Long-range self-repulsion of a Gaussian orbital and the size scaling of the tuned ω

Conventions. Hartree atomic units are used: lengths are in bohr (a₀), energies in hartree, and wave numbers and the range parameter ω in 1/a₀. One spin orbital φ has the density n = |φ|², normalized to 1. The Coulomb interaction at the separation u = |r − r′| is split as

1/u = erf(ωu)/u + erfc(ωu)/u, with ω > 0,

where erf(x) = (2/√π) ∫₀ˣ exp(−t²) dt and erfc = 1 − erf. The first term is the long-range (LR) part. The self-repulsion and its long-range part are

J = ∬ n(r) n(r′) (1/u) d³r d³r′,
J_LR = ∬ n(r) n(r′) [erf(ωu)/u] d³r d³r′.  (1)

Neither contains a factor 1/2, so the Hartree energy of the orbital is J/2. The Gaussian density is

n(r) = (p/π)^(3/2) exp(−pr²).  (2)

Here p, in 1/a₀², is the exponent of the density; the orbital has the exponent p/2. The size of an orbital means its root-mean-square radius R = √⟨r²⟩.

Problem 1. How six integrations become one

Find R for the density (2), and reduce the integrals (1) to integrals over u.

Solution. Each Cartesian coordinate in (2) has the variance 1/(2p), and the three variances add:

R² = 3/(2p).  (3)

Introduce the midpoint m = (r + r′)/2 and the separation vector d = r − r′, of length u. The Jacobian has the absolute value 1, and r² + r′² = 2m² + u²/2. The interaction does not depend on m, so the integral over m can be done first:

∫ n(r) n(r′) d³m = (p/π)³ [π/(2p)]^(3/2) exp(−pu²/2) = [p/(2π)]^(3/2) exp(−pu²/2).

The directions of d supply a factor 4πu². With q = p/2, the distribution of separations is

P(u) = 4πu² (q/π)^(3/2) exp(−qu²),  (4)

and the self-repulsion under an interaction w(u) is ∫₀^∞ P(u) w(u) du.

Margin note. The exponent is halved because the variances of two independent positions add: ⟨u²⟩ = 3/(2q) = 2R². This is the origin of the p/2 in the final formula.

Problem 2. Where the Coulomb singularity goes

Evaluate J and express it through R.

Solution. The factor u² in (4) cancels the 1/u and leaves an integrand that vanishes at u = 0. Since ∫₀^∞ u exp(−qu²) du = 1/(2q),

J = 4π (q/π)^(3/2)/(2q) = 2√(q/π) = √(2p/π).  (5)

With (3) this reads J = √(3/π)/R. Doubling the size of the orbital halves its self-repulsion.

Problem 3. The integral over the error function

Evaluate J_LR and find its behavior at small and large ω.

Solution. By (4),

J_LR = 4π (q/π)^(3/2) ∫₀^∞ u exp(−qu²) erf(ωu) du.

Integrate by parts, using that u exp(−qu²) is the derivative of −exp(−qu²)/(2q). The boundary term vanishes at u = 0 because erf(0) = 0, and at infinity because of the Gaussian. The derivative of erf(ωu) is (2ω/√π) exp(−ω²u²), so the integral equals

[ω/(q√π)] ∫₀^∞ exp[−(q + ω²)u²] du = ω/[2q√(q + ω²)].

Restoring the prefactor and using (5) gives

J_LR = J ω/√(ω² + p/2) = (2/√π) (2/p + 1/ω²)^(−1/2).  (6)

The binomial series yields the two limits:

J_LR = (2ω/√π)(1 − ω²/p + …) for ω² ≪ p,
J − J_LR = J [p/(4ω²) + …] for ω² ≫ p.

Margin note. The leading term at small ω contains no p. It is the value 2ω/√π that erf(ωu)/u takes at u = 0: an orbital much smaller than 1/ω samples the long-range interaction where it is flat. Because erf(ωu)/(ωu) is bounded and tends to 2/√π as ω → 0, the limit J_LR/ω → 2/√π holds for any normalized density.

Problem 4. Why 2/p and 1/ω² add

Derive (6) in Fourier space, in a form that serves for any spherical density. Use the convention ñ(k) = ∫ n(r) exp(−ik·r) d³r.

Solution. Apply the radial Laplacian to the long-range interaction:

−[1/(4π)] ∇²[erf(ωr)/r] = −[1/(4πr)] d²erf(ωr)/dr² = (ω²/π)^(3/2) exp(−ω²r²).

The function erf(ωr)/r is finite at the origin and vanishes at infinity, so by Poisson's equation it is the potential of a unit Gaussian charge with the exponent ω². A normalized Gaussian with the exponent p has the transform exp[−k²/(4p)]. The long-range interaction therefore has the transform (4π/k²) exp[−k²/(4ω²)].

For a spherical density ñ is real and depends on the length k. The convolution theorem and Parseval's theorem, with the measure 4πk² dk/(2π)³, give

J_LR = (2/π) ∫₀^∞ ñ(k)² exp[−k²/(4ω²)] dk.  (7)

Dropping the exponential gives J. For the density (2) the integrand is exp(−k²L²/4), with L² = 1/p + 1/p + 1/ω². Its integral is √π/L, so J_LR = 2/(√π L), which is (6).

Margin note. Three Gaussians are convolved: two copies of the density and the smearing contained in the interaction. Their squared widths add, and the two copies account for the 2 in 2/p.

Problem 5. What the ratio J_LR/J measures

Give the orbital an occupation f between 0 and 1 and keep its shape frozen. Take a model energy made of the one-electron term, the Hartree term and long-range Fock exchange, without short-range exchange or correlation. Find the mismatch Δ = ε + I between the orbital energy ε = dE/df at f = 1 and the negative of the ionization energy I = E(0) − E(1).

Solution. Let h be the kinetic plus external potential energy of φ. The density is fn, so the Hartree term is f²J/2. The density matrix is fφ(r)φ*(r′), whose squared modulus is f² n(r) n(r′), so the long-range Fock term is −f²J_LR/2. Hence

E(f) = fh + (f²/2)(J − J_LR).  (8)

A mixture of one electron, with probability f, and no electron has no electron repulsion, and its energy is the straight line fh. The quadratic term in (8) is therefore self-interaction. Define

s = J_LR/J.

Then ε = h + (1 − s)J and I = −h − (1 − s)J/2, which gives

Δ = (1 − s)J/2 and d²E/df² = (1 − s)J.  (9)

At s = 0 these are J/2 and J. The ratio s is thus the fraction of the mismatch, and of the curvature, that long-range exchange removes. In what follows, the tuned ω is the value at which s equals a prescribed target between 0 and 1.

Problem 6. Solving the tuning condition

Solve J_LR = sJ for the Gaussian, show that the solution is unique, and express it through R.

Solution. From (6),

s = ω/√(ω² + p/2), ds/dω = (p/2)/(ω² + p/2)^(3/2) > 0.

The ratio rises strictly from 0 to 1 as ω runs from 0 to infinity, so each target is met once. Squaring gives ω²(1 − s²) = s²p/2. The positive root, with (3), is

ω = √(p/2) s/√(1 − s²) = [√3/(2R)] s/√(1 − s²).  (10)

At a fixed target s, the tuned ω falls as the inverse of the orbital size.

Margin note on the target. Differentiating (10) gives d ln ω/d ln s = 1/(1 − s²), which diverges as s → 1. In the model (8), Δ = 0 requires s = 1 and is reached at no finite ω.

Margin note on a common ω. Written with R, the ratio is s = 2ωR/√(3 + 4ω²R²). One value of ω therefore removes a larger fraction of the self-repulsion from a diffuse Gaussian than from a compact one. Two Gaussians of different size cannot be tuned to the same target by the same ω.

Problem 7. Which premises carry the law ω ∝ 1/R

(a) Show that the law holds for any fixed shape of the density with finite J and R. (b) Show that it survives the addition of a local short-range exchange term. (c) Find what replaces it if Δ itself is prescribed in the model (8).

Solution. (a) The density n_λ(r) = λ³n(λr) is normalized and has the size R/λ. Substituting λr and λr′ as the variables in (1) gives

J[n_λ] = λJ[n], J_LR[n_λ; λω] = λJ_LR[n; ω].  (11)

The factor λ cancels in s, which for a given shape is therefore a function of the product ωR. Since erf(ωu) rises strictly from 0 to 1 with ω at every u > 0, each target fixes one value of ωR. The shape determines that value, and the power of R is −1 for every shape.

(b) Add to (8) the term

X(f) = −∫ (fn)^(4/3) g(ω/(fn)^(1/3)) d³r,

where g is a dimensionless differentiable function for which X and dX/df are finite. Under n → n_λ and ω → λω the argument of g is unchanged at corresponding points. The factor n^(4/3) contributes λ⁴ and the volume element λ⁻³, so X is multiplied by λ at every f. The same is true of its contribution to Δ, which is dX/df − X at f = 1.

Thus Δ/J is again a function of ωR. If the enlarged model has a root of Δ = 0 at a finite ω for one size, it has a root at the same ωR, and hence at the same s, for every size. For a Gaussian that root obeys (10), with s determined by g.

(c) Prescribe Δ = Δ₀, with 0 < Δ₀ < J/2. By (9), 1 − s = 2Δ₀/J, which now depends on the size. For a Gaussian with Δ₀ ≪ J we have 1 − s² ≈ 4Δ₀/J, and (10) becomes

ω² ≈ pJ/(8Δ₀).

Since p ∝ R⁻² and J ∝ R⁻¹, this gives ω ∝ R^(−3/2). The inverse-size law thus rests on a frozen orbital of fixed shape and on a condition, such as a fixed s, that introduces no energy scale of its own.

Problem 8. Fitting a Gaussian to the H 1s density

For a nonrelativistic hydrogen atom with a fixed point nucleus, n(r) = exp(−2r)/π. Determine p so that the normalized Gaussian has the same R (fit A) or the same J (fit B).

Solution. The second moment is ⟨r²⟩ = 4 ∫₀^∞ r⁴ exp(−2r) dr = 3, so R = √3. The transform is

ñ(k) = (4/k) ∫₀^∞ r exp(−2r) sin(kr) dr = (1 + k²/4)⁻².

Insert it in (7) without the exponential and substitute k = 2 tan θ:

J = (4/π) ∫ cos⁶θ dθ = 5/8, with θ running from 0 to π/2.

This is 17.0 eV.

Fit A follows from (3): p = 1/2. By (5) its self-repulsion is 1/√π hartree, or 15.4 eV, which is 9.7 % below that of the 1s density.

Fit B follows from (5): p = (π/2)(5/8)² = 0.614. By (3) its size is 1.56 a₀, against 1.73 a₀ for the 1s density.

Margin note. The product JR is √(3/π) = 0.977 for every Gaussian and (5/8)√3 = 1.08 for the 1s density. No choice of p reproduces both quantities, so a fitted exponent has to be quoted with its criterion.

Problem 9. The tuned ω for hydrogen

Take the assumed targets s = 0.5, 0.7 and 0.9 as parameters of the model. Find ω for both fits, compare with the unfitted 1s density, and carry the result of fit A over to a one-electron ion of nuclear charge Z.

Solution. For the fits use (10); for fit A it reduces to ω = s/[2√(1 − s²)]. For the unfitted density, (7) gives the condition

(2/π) ∫₀^∞ (1 + k²/4)⁻⁴ exp[−k²/(4ω²)] dk = 5s/8,

which has one root by Problem 7(a) and is solved numerically. The results, in 1/a₀, are:

s = 0.5: fit A 0.289, fit B 0.320, 1s density 0.329
s = 0.7: fit A 0.490, fit B 0.543, 1s density 0.574
s = 0.9: fit A 1.032, fit B 1.144, 1s density 1.261

Both fits give a smaller ω than the 1s density at all three targets, and fit B is the closer one. At s = 0.7 the shortfalls are 14.6 % for fit A and 5.4 % for fit B. As s → 0, the margin note to Problem 3 gives ω ≈ √π Js/2 for any shape, so fit B, which has the right J, agrees with the 1s density to first order in s.

Solving the tuning condition J_LR = sJ amounts to finding where the ratio J_LR/J, plotted against ω from (6) for the two fits and from (7) for the hydrogen 1s density, crosses the horizontal line of a target, here s = 0.5, 0.7 or 0.9. Both Gaussian curves lie above the 1s curve and so reach each target at a smaller ω, with fit B starting out along the 1s curve. All three flatten as s approaches 1, so that at the highest target a small difference in the ratio becomes a large difference in the tuned ω.

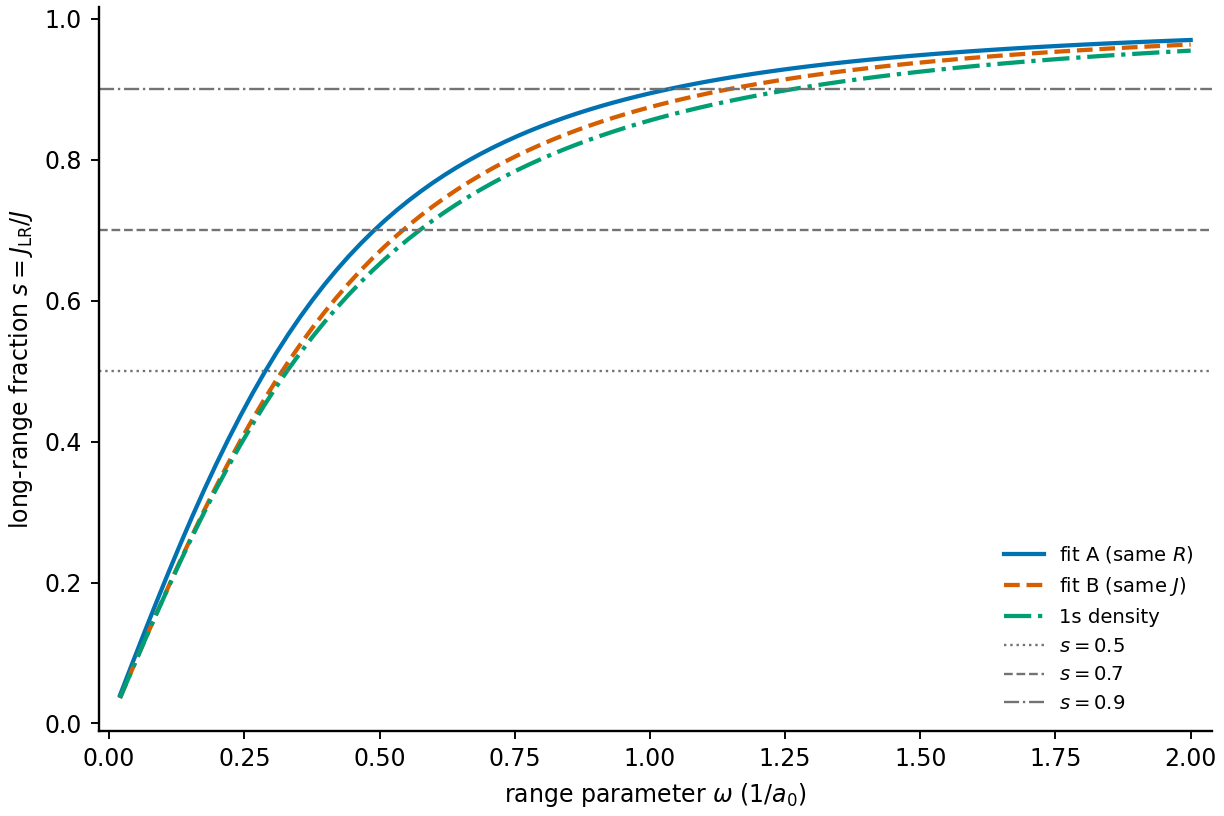

For fit A at s = 0.7, the tuned value is ω = 0.490 a₀⁻¹, or 9.26 nm⁻¹. Equation (6) then assigns 10.7 eV of the self-repulsion of 15.4 eV to the long-range part, and by (9) the mismatch of the model drops from 7.68 eV to 2.30 eV.

The 1s density of a one-electron ion is n_λ with λ = Z. Its size is √3/Z, fit A gives p = Z²/2, and (10) becomes

ω = Zs/[2√(1 − s²)].

For Li²⁺, with Z = 3, the same target requires ω = 1.47 a₀⁻¹. The orbital is one third the size of hydrogen's and the tuned ω is three times as large, so that both have ωR = 0.849.